Student: I'm told that trimethylgallium in hydrogen has one binary diffusivity, D12, whatever the mixing ratio. I doubt it. A trimethylgallium molecule in a rich mixture also runs into its own kind. Shouldn't that slow its diffusion?

Lecturer: Let's derive the coefficient and see where those collisions go. The claim is

D12 = [3/(8 n σ12² Ω11)] √(kB T/(2π μ)),   μ = m1 m2/(m1 + m2).

Here n is the total number density, σ12 a collision length for the unlike pair, and Ω11 a dimensionless collision integral, which we'll define on the way. Species 1 is the precursor, species 2 the carrier.

Student: Premises first, please.

Lecturer: There are five.

(a) The gas is dilute and classical. Molecules meet in pairs, and their velocities before a collision are uncorrelated.
(b) Collisions are elastic, with a force that depends on the distance between centres alone. Internal motion and chemical reaction are left out.
(c) Temperature T and pressure p are uniform, and no external force acts. With p = n kB T, n is uniform too.
(d) Composition varies so slowly that terms of first order in its gradient suffice.
(e) We work in the frame where the mass-average velocity is zero at the point considered, and its gradient there is zero.

With mole fractions x1 = n1/n and x2 = n2/n, uniform n gives

∇n1 = n ∇x1 = −∇n2.   (1)

Student: And what is D12 by definition?

Lecturer: Let u1 and u2 be the mean velocities of the species, and let uN = x1 u1 + x2 u2 be the mole-average velocity. The flux relative to uN defines D12:

J1 = n1 (u1 − uN) = −n D12 ∇x1.   (2)

STEP 1: THE LINEAR BOLTZMANN EQUATION

Lecturer: The velocity distribution f1 obeys

∂f1/∂t + v1·∇f1 = C11 + C12,

C12 = ∫ (f1′ f2′ − f1 f2) w b db dε d³v2.

C11 has the same form for a pair of species-1 molecules. The relative velocity is g = v1 − v2, and w is its magnitude. The impact parameter is b, the azimuth of the collision plane is ε, and primes mark velocities after the collision. Write

fi = fi0 (1 + φi),   fi0 = ni (mi/(2π kB T))^(3/2) exp(−mi vi²/(2 kB T)),

with φi of first order in the gradient.

Student: Why may the zeroth order be a Maxwellian when the composition isn't uniform?

Lecturer: Because fi0 uses the local densities, and it makes every collision term vanish. Energy conservation gives f10′ f20′ = f10 f20, and the same holds for like pairs. The gradient then appears on the left, and φi answers it on the right.

Student: You still have a time derivative on the left.

Lecturer: At this order it follows from the balance equations evaluated with fi0. The mass velocity and its gradient vanish, so ni and T don't change. Since ∇p = 0, the mass velocity doesn't change either. Hence ∂f10/∂t = 0. What remains is

(f10/n1) v1·∇n1 = C11 + C12,   (3)

where, to first order in φ,

C12 = ∫ f10 f20 (φ1′ + φ2′ − φ1 − φ2) w b db dε d³v2.

STEP 2: THE FIRST APPROXIMATION FOR φ

Student: That's an integral equation for two unknown functions. You can't just guess them.

Lecturer: Their form is restricted. The source in (3) is linear in the vector ∇x1, and the collision operator has no preferred direction. So φi is v·∇x1 times a function of speed. Expand that function in the Sonine polynomials of index 3/2 in the variable mi v²/(2 kB T). The first two are 1 and 5/2 − mi v²/(2 kB T). The polynomials are mutually orthogonal with the weight v² fi0.

Student: Why that weight?

Lecturer: It is the weight that appears in the mean velocity:

ni ui = ∫ v fi0 φi d³v.

Every polynomial after the constant is orthogonal to the constant, so it contributes nothing to this integral. The constant term therefore carries the whole flux, and its coefficient is fixed by ui. The first approximation keeps this term:

φi = mi ui·v/(kB T).   (4)

To check the normalisation, put (4) into the integral. The Maxwellian average of mi vz² is kB T, so the integral returns ni ui.

Student: So "first order" has two meanings here?

Lecturer: Yes. One is first order in the composition gradient, premise (d). The other is the first term of the polynomial expansion, equation (4). The result below rests on both.

STEP 3: TAKE THE MOMENTUM MOMENT

Lecturer: Equation (4) has one unknown vector per species, so we need one vector equation for each. Multiply (3) by m1 v1 and integrate over v1. On the left,

(m1/n1) ∫ v1 (v1·∇n1) f10 d³v1 = kB T ∇n1,

again because m1 v1z² averages to kB T and the cross terms are odd.

Now your collisions between two trimethylgallium molecules. Call their velocities v and v*. Inserting (4), the bracket in C11 is

m1 u1·(v′ + v*′ − v − v*)/(kB T) = 0.

Student: Zero for each collision, not just on average?

Lecturer: For each collision, by momentum conservation. Such collisions pass momentum from one species-1 molecule to another and leave the species total unchanged. That's the answer to your opening objection within approximation (4).

For an unlike pair, momentum conservation reads m2 (v2′ − v2) = −m1 (v1′ − v1). With the centre-of-mass velocity V,

v1 = V + (μ/m1) g,   v2 = V − (μ/m2) g,

and V doesn't change, so m1 (v1′ − v1) = μ (g′ − g). Setting U = u1 − u2, the bracket in C12 becomes

φ1′ + φ2′ − φ1 − φ2 = μ U·(g′ − g)/(kB T).

The moment equation is therefore

kB T ∇n1 = [μ/(kB T)] ∫ f10 f20 m1 v1 [U·(g′ − g)] w b db dε d³v1 d³v2.   (5)

STEP 4: DO THE INTEGRALS

Student: Eight integrations. In which order?

Lecturer: Azimuth first. An elastic collision keeps w and turns g through the deflection angle χ:

g′ = g cos χ + w sin χ (e1 cos ε + e2 sin ε),

where e1 and e2 are unit vectors perpendicular to g and to each other. Over a full turn of ε the transverse part integrates to zero, so

∫ (g′ − g) dε = −2π (1 − cos χ) g.

Then the integral over b defines the momentum-transfer cross-section, which we take to be finite:

Q(w) = 2π ∫ (1 − cos χ) b db.

Next, change variables from v1, v2 to V, g. The Jacobian has magnitude 1, and

m1 v1² + m2 v2² = (m1 + m2) V² + μ w².

So f10 f20 factors into a Gaussian in V and a Gaussian in g. Write m1 v1 = m1 V + μ g. The part with V is odd in V and vanishes. Equation (5) is now

kB T ∇n1 = −[μ² n1 n2/(kB T)] ⟨g (g·U) w Q(w)⟩,

where the brackets mean an average over the normalised Gaussian in g, with exponent −μ w²/(2 kB T).

Student: And the vectors inside the average?

Lecturer: The Gaussian is isotropic, so the directional average of g (g·U) is w² U/3. Thus

kB T ∇n1 = −n1 n2 ζ U,   ζ = [μ²/(3 kB T)] ⟨w³ Q(w)⟩.   (6)

The speed integral remains. With γ² = μ w²/(2 kB T),

⟨w³ Q⟩ = (4/√π) (2 kB T/μ)^(3/2) ∫ γ⁵ exp(−γ²) Q dγ,

where γ runs from 0 to ∞. Define

Ω11 = [1/(π σ12²)] ∫ γ⁵ exp(−γ²) Q dγ.   (7)

Student: Why divide by π σ12²?

Lecturer: To make Ω11 equal to 1 for rigid spheres whose centres are σ12 apart at contact. For them χ = π − 2 arcsin(b/σ12) when b < σ12, so 1 − cos χ = 2 (1 − b²/σ12²), and

Q = 4π ∫ (1 − b²/σ12²) b db = π σ12²,

with b from 0 to σ12. The integral of γ⁵ exp(−γ²) from 0 to ∞ is 1, so Ω11 = 1. For another force law, σ12 is the length chosen in its potential, and (7) supplies the matching Ω11.

Insert (7) into (6):

ζ = [μ²/(3 kB T)] · 4√π σ12² Ω11 (2 kB T/μ)^(3/2)
  = (8/3) σ12² Ω11 √(2π μ kB T).   (8)

Student: I'd like another route to that 8/3. Factors of 2 hide well in such integrals.

Lecturer: Take rigid spheres and give the two Maxwellians a small relative drift U along z. The relative-velocity distribution is then a Gaussian centred on U. Species 1 loses momentum per unit volume at the rate n1 n2 μ π σ12² ⟨w gz⟩. Expand the Gaussian to first order in U, which multiplies it by 1 + μ U gz/(kB T). The zeroth-order term is odd and vanishes. The rest gives

n1 n2 [μ² π σ12²/(kB T)] ⟨w gz²⟩ U = n1 n2 [μ² π σ12²/(3 kB T)] ⟨w³⟩ U.

That is ζ of (6) with Q = π σ12². Since ⟨w³⟩ = (4/√π) (2 kB T/μ)^(3/2), the factor 8/3 in (8) returns.

STEP 5: FROM FRICTION TO DIFFUSIVITY

Student: You have one equation, (6), and two unknowns, u1 and u2. What about the moment equation for species 2?

Lecturer: It's the same equation with the sign reversed. Its left side is kB T ∇n2 = −kB T ∇n1 by (1), and its right side is the opposite momentum transfer. The second condition is the frame, premise (e):

n1 m1 u1 + n2 m2 u2 = 0.

Together they determine u1 and u2. The flux in (2), however, needs their difference alone:

u1 − uN = u1 − x1 u1 − x2 u2 = x2 (u1 − u2),

J1 = n1 x2 U = (n1 n2/n) U.

From (6) and (1), U = −kB T n ∇x1/(n1 n2 ζ). Hence

J1 = −(kB T/ζ) ∇x1.   (9)

Compare (9) with (2): D12 = kB T/(n ζ). With (8),

D12 = 3 kB T/[8 n σ12² Ω11 √(2π μ kB T)]
    = [3/(8 n σ12² Ω11)] √(kB T/(2π μ)).   (10)

Student: The product n1 n2 has gone.

Lecturer: Yes. Friction per unit volume is proportional to n1 n2, so at a given gradient the relative drift U is proportional to 1/(n1 n2). The flux multiplies U by n1 n2/n. The product cancels, and at fixed T and p no mole fraction remains in (10).

The mole fraction x1 varies along the horizontal axis of the plot, with T, p and ∇x1 held fixed, and each quantity is divided by its value in the equimolar mixture. Towards either end n1 n2 falls and the relative drift |U| rises, while D12, which follows their product, stays level in the first approximation.

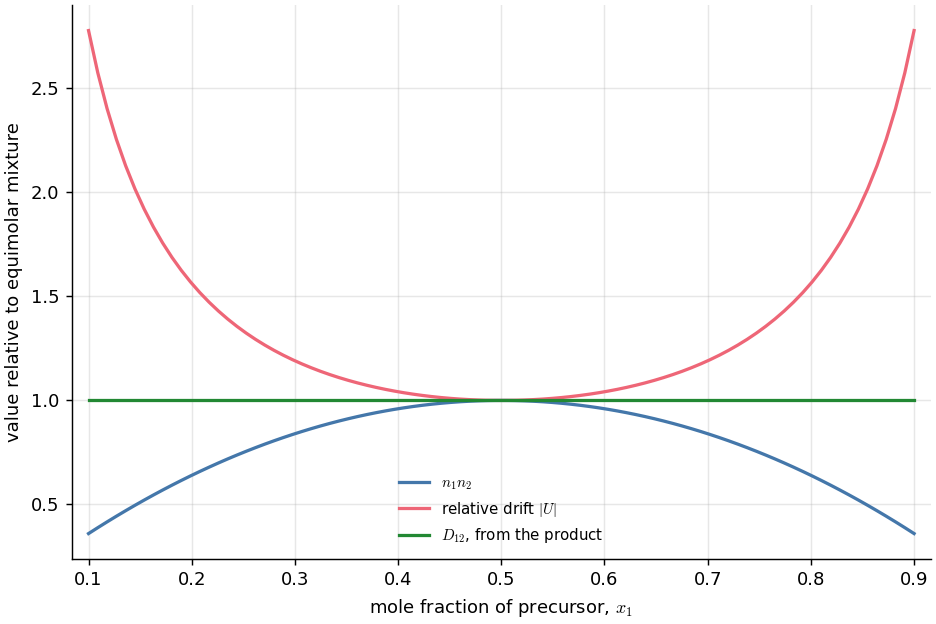

Student: Can I say the same if more polynomials are kept in φ?

Lecturer: Not from this derivation. We used (4) both to remove like-pair collisions from the moment equation and to express the unlike-pair friction through U alone. Composition independence is proved here for the first approximation.

Student: What about pressure? More gas means more molecules to carry the flux. Yet you'll tell me D12 falls.

Lecturer: Both effects are in (10). Put n = p/(kB T):

D12 = 3 (kB T)^(3/2)/[8 p σ12² Ω11 √(2π μ)].   (11)

At fixed temperature Ω11 is fixed, because (7) contains T and the pair force but no density. So D12 varies as 1/p. The flux contains n D12 = kB T/ζ, in which p doesn't appear. At a given ∇x1 and T, the greater number of carriers and the smaller diffusivity cancel in J1.

Student: And temperature? I see a power of 3/2.

Lecturer: At fixed pressure D12 varies as T^(3/2)/Ω11(T). For rigid spheres Ω11 = 1, and the power is 3/2. For another force law, the temperature dependence of (7) comes in as well.

NUMERICAL ILLUSTRATION

Student: Then give me a number for trimethylgallium in H2 at 10 kPa and 900 K.

Lecturer: We take a model pair with the two molecular masses, 114.83 amu for trimethylgallium and 2.016 amu for H2. For the pair force we assume σ12 = 0.42 nm and, at this temperature, Ω11 = 0.8. The diffusivity will be that of this model.

The number density is

n = p/(kB T) = 8.05 × 10²³ m⁻³.

The reduced mass is

μ = m1 m2/(m1 + m2) = 1.981 amu.

The square root in (10) is a speed:

√(kB T/(2π μ)) = 775 m/s.

Student: Is the model gas dilute enough for premise (a)?

Lecturer: The measure is the number of molecules in a volume σ12³. Here n σ12³ = 6.0 × 10⁻⁵, which is small against 1. The prefactor is

3/(8 n σ12² Ω11) = 3.30 µm.

Multiplying the prefactor by the speed gives

D12 = 0.00256 m²/s = 25.6 cm²/s.

Student: And if I double the pressure at the same temperature?

Lecturer: By (11) the model's diffusivity halves, to 12.8 cm²/s. If you change the mixing ratio at fixed p and T instead, the first approximation leaves it at 25.6 cm²/s.